\textbf{Student.} The exercise gives the quartet energies $E_L$ of a model Mn$^{2+}$ ion, $3d^5$, above its ${}^6S$ ground term. They were made for the exercise and rounded to tens:
\begin{equation}
\begin{aligned}
E_1({}^4P)&=29210\ \mathrm{cm}^{-1}, & E_2({}^4D)&=32440\ \mathrm{cm}^{-1},\\
E_3({}^4F)&=43750\ \mathrm{cm}^{-1}, & E_4({}^4G)&=27020\ \mathrm{cm}^{-1}.
\end{aligned}
\end{equation}
Each has an independent standard error $\sigma=20\ \mathrm{cm}^{-1}$. I am to find four parameters. Why aren't Racah's $B$ and $C$ enough?

\textbf{Lecturer.} Our model has $LS$ coupling and no spin--orbit interaction. It represents distant configurations by one- and two-body operators that are scalar in spin and in orbit separately. Within $l^n$ the one-body part is a constant. The two-body part is fixed by its values on the terms of $l^2$, and the Pauli principle allows one term for each $L=0,\dots,2l$. That makes $2l+1$ numbers, whereas the Slater integrals supply $l+1$.

\textbf{Student.} So you add $l$ parameters by hand?

\textbf{Lecturer.} I complete a basis. Take unit tensors with $\langle l\|u^k\|l\rangle=1$, normalised so that $u^k\cdot u^k=1/(2l+1)$. On a pair of electrons,
\begin{equation}
\langle u_1^k\cdot u_2^k\rangle_L=(-1)^L\begin{Bmatrix}l&l&L\\ l&l&k\end{Bmatrix}.
\end{equation}
By the orthogonality of the $6j$ symbols, the operators with $k=0,\dots,2l$ are independent. With $U^k=\sum_i u_i^k$ and $Q_k=U^k\cdot U^k$, the Hamiltonian is therefore
\begin{equation}
H=\sum_{k=0}^{2l}x_k\sum_{i<j}u_i^k\cdot u_j^k+\text{const}
=\frac12\sum_{k=1}^{2l}x_kQ_k+\text{const}',
\label{eq:H}
\end{equation}
where the constants are common to all terms of $l^n$. The even ranks have the Coulomb form. For $d$ electrons $x_k=\frac{10}{7}F^k$ for $k=2,4$, with $F^2=49B+7C$ and $F^4=63C/5$. Thus $B$ and $C$ are effective parameters that absorb the even-rank part of the configuration interaction.

\textbf{Student.} The odd ranks don't look like Trees's $\alpha L(L+1)$.

\textbf{Lecturer.} Rank 1 is proportional to $\mathbf L$. Ranks 1 and 3 together are the ten generators of $R_5$, the rotation group of the five real $d$ orbitals. The quadratic Casimir operators are
\begin{equation}
\mathbf L^2=30Q_1,\qquad 3G(R_5)=3Q_1+7Q_3 .
\end{equation}
Solving for $Q_1$ and $Q_3$ gives
\begin{equation}
\begin{gathered}
\tfrac12(x_1Q_1+x_3Q_3)=\alpha L(L+1)+\beta G(R_5),\\
\alpha=\frac{x_1}{60}-\frac{x_3}{140},\qquad \beta=\frac{3x_3}{14}.
\end{gathered}
\end{equation}
In $f^n$ the independent combinations $\mathbf L^2=84Q_1$, $4G(G_2)=3Q_1+11Q_5$ and $5G(R_7)=3Q_1+7Q_3+11Q_5$ likewise turn the three odd ranks into $\alpha L(L+1)+\beta G(G_2)+\gamma G(R_7)$.

\textbf{Student.} But I have five electrons, and your $6j$ formula is for two.

\textbf{Lecturer.} Choose $M_S=3/2$: one spin-down electron and one hole in the filled spin-up set. They couple to $L=0,\dots,4$. The $L=0$ state belongs to ${}^6S$, and the others are your quartets. For $k>0$ a hole's reduced matrix element is $-(-1)^k$ times an electron's, so
\begin{equation}
Q_k(L)=\frac25-2(-1)^{k+L}\begin{Bmatrix}2&2&L\\ 2&2&k\end{Bmatrix},
\end{equation}
which vanishes for $L=0$. Equation~\eqref{eq:H} then yields
\begin{equation}
\begin{pmatrix}E_1\\E_2\\E_3\\E_4\end{pmatrix}=
\begin{pmatrix}7&7&2&1\\17&5&6&5/3\\22&7&12&1\\10&5&20&5/3\end{pmatrix}
\begin{pmatrix}B\\C\\\alpha\\\beta\end{pmatrix}.
\end{equation}
The last column is $G(R_5)$. It is constant on the ten-dimensional representation formed by $P$ and $F$, and on the fourteen-dimensional one formed by $D$ and $G$. In the splitting within each, $\beta$ cancels, and so does $C$:
\begin{equation}
E_3-E_1=15B+10\alpha,\qquad E_2-E_4=7B-14\alpha .
\label{eq:split}
\end{equation}
Solve these for $B$ and $\alpha$, then substitute back for $C$ and $\beta$:
\begin{equation}
\begin{pmatrix}B\\C\\\alpha\\\beta\end{pmatrix}=N\begin{pmatrix}E_1\\E_2\\E_3\\E_4\end{pmatrix},\qquad
N=\frac1{280}\begin{pmatrix}-14&10&14&-10\\56&-40&14&-2\\-7&-15&7&15\\0&240&-210&54\end{pmatrix}.
\end{equation}

\textbf{Student.} Four parameters will fit any four numbers. That proves nothing.

\textbf{Lecturer.} Right, the vanishing residuals do not test the model. We can still test whether $\alpha$ and $\beta$ differ from zero, once we have their errors. The parameters $p_a$ are linear in the data, so $\delta p_a=\sum_L N_{aL}\,\delta E_L$. Averaging products with $\langle\delta E_L\,\delta E_{L'}\rangle=\sigma^2\delta_{LL'}$ gives
\begin{equation}
\langle\delta p_a\,\delta p_b\rangle=\sigma^2(NN^{\mathsf T})_{ab}.
\end{equation}
Each standard error is $\sigma$ times the length of a row of $N$. These lengths are 0.0869, 0.251, 0.0836 and 1.16, so
\begin{equation}
\begin{aligned}
B&=(920.6\pm1.7)\ \mathrm{cm}^{-1}, &
C&=(3202\pm5)\ \mathrm{cm}^{-1},\\
\alpha&=(73.1\pm1.7)\ \mathrm{cm}^{-1}, &
\beta&=(204\pm23)\ \mathrm{cm}^{-1}.
\end{aligned}
\end{equation}
With $B$ and $C$ alone, Eq.~\eqref{eq:split} would require $7(E_3-E_1)=15(E_2-E_4)$. The difference between the two sides is $280\alpha$, and it lies 44 standard errors from zero.

Compare the $B$ required by the splitting $E_3-E_1$ with the $B$ required by $E_2-E_4$, each plotted against a trial $\alpha$ with the four energies held at their given values. At $\alpha=0$ they disagree, at 969 and 774 cm$^{-1}$ respectively, and no choice of $C$ or $\beta$ can close the gap. The two lines meet only at our solution, $\alpha=73.1\ \mathrm{cm}^{-1}$ and $B=920.6\ \mathrm{cm}^{-1}$.

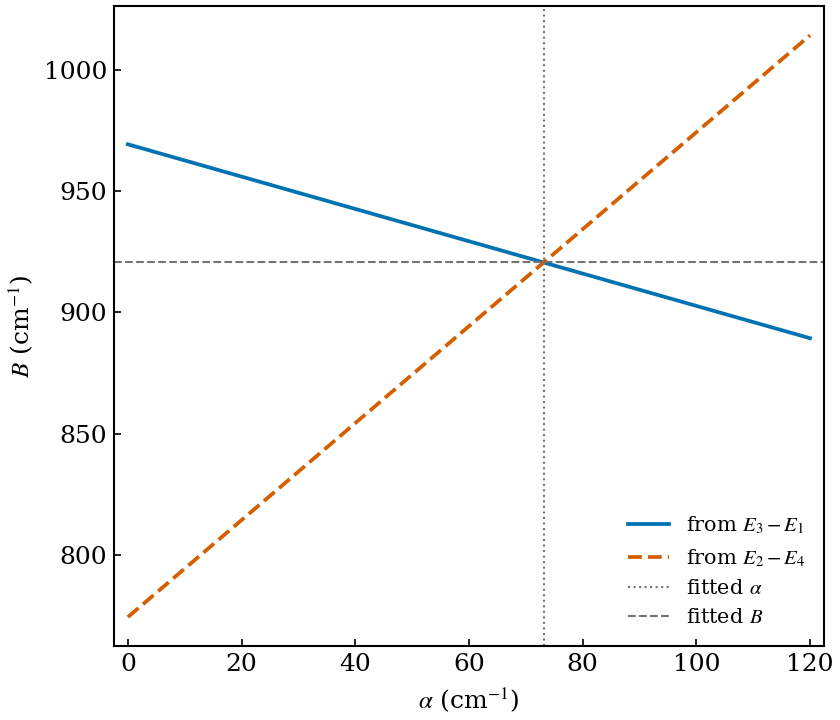

\textbf{Student.} And $\beta$? It looks much less certain.

\textbf{Lecturer.} Its error is 14 times that of $\alpha$, and its correlation coefficient with $C$ is $-0.56$. Even so, it lies 8.8 standard errors from zero.

\textbf{Student.} You took the errors to be independent. If the sextet is misplaced, all four energies move together.

\textbf{Lecturer.} Then add a common shift $\Delta$ to every $E_L$. Each parameter moves by $\Delta$ times its row sum in $N$:
\begin{equation}
\delta B=\delta\alpha=0,\qquad \delta C=\frac{\Delta}{10},\qquad \delta\beta=\frac{3\Delta}{10}.
\end{equation}
A misplaced sextet biases $C$ and $\beta$. It leaves $B$ and $\alpha$ unchanged, because they are fixed by the splittings within the two representations of $R_5$.